# Choosing a singlet trial function when a quintet lies lower

Suppose you want the lowest singlet energy of a system that also has a lower quintet. Take a model of four lattice spins, with couplings chosen so that the quintet lies at −0.60 eV, far below the frame of the figure. Every trial function here is a pure singlet. Its amplitudes $a$, $b$, $c$ belong to the three ways of pairing the sites into two up and two down, and one number $x$ sets them. Which $x$ should you use, and which energy should you report?

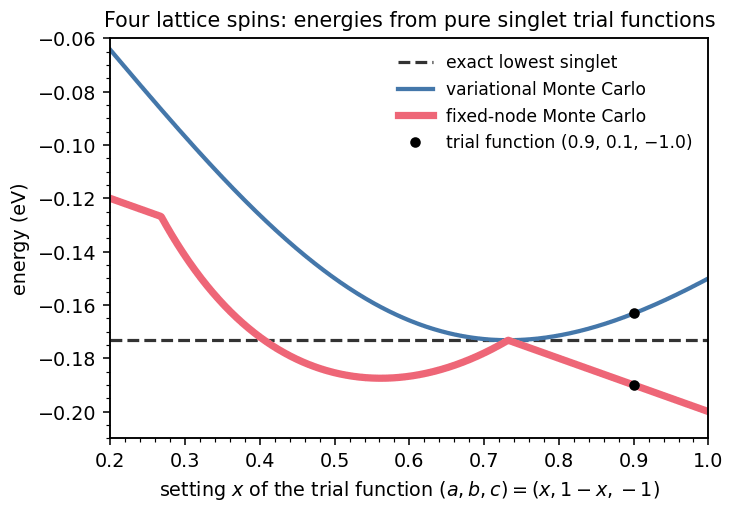

The salmon curve meets the dashed line at two settings. Go straight up from each to the blue curve. At one, the blue curve is still almost 0.05 eV higher, so the fixed-node energy is right only by accident. At the other, all three lines meet: the trial function is the exact singlet, and the projection leaves it unchanged. This is the setting to choose.

You can find it without knowing the dashed line. Variational Monte Carlo averages the energy of the trial function itself, which is a pure singlet, so the blue curve cannot pass below the lowest singlet. **Minimize the variational energy, and report that energy.** Minimizing the fixed-node energy would lead away from the target, because on this lattice the projection does not conserve total spin and can mix in the quintet.

Most families of trial functions do not contain the exact singlet. To imitate one, allow only settings from the black dots rightwards. The lowest variational energy is then the upper dot, 10 meV above the dashed line. A fixed-node run at the same $x$ gives the lower dot, 17 meV below the line. The projection has made the error larger and lost the upper bound on the singlet.

The choice would change if the quintet lay above the singlet. These amplitudes allow no other spin, so the fixed-node energy would then bound the singlet too, at least as tightly as the variational one.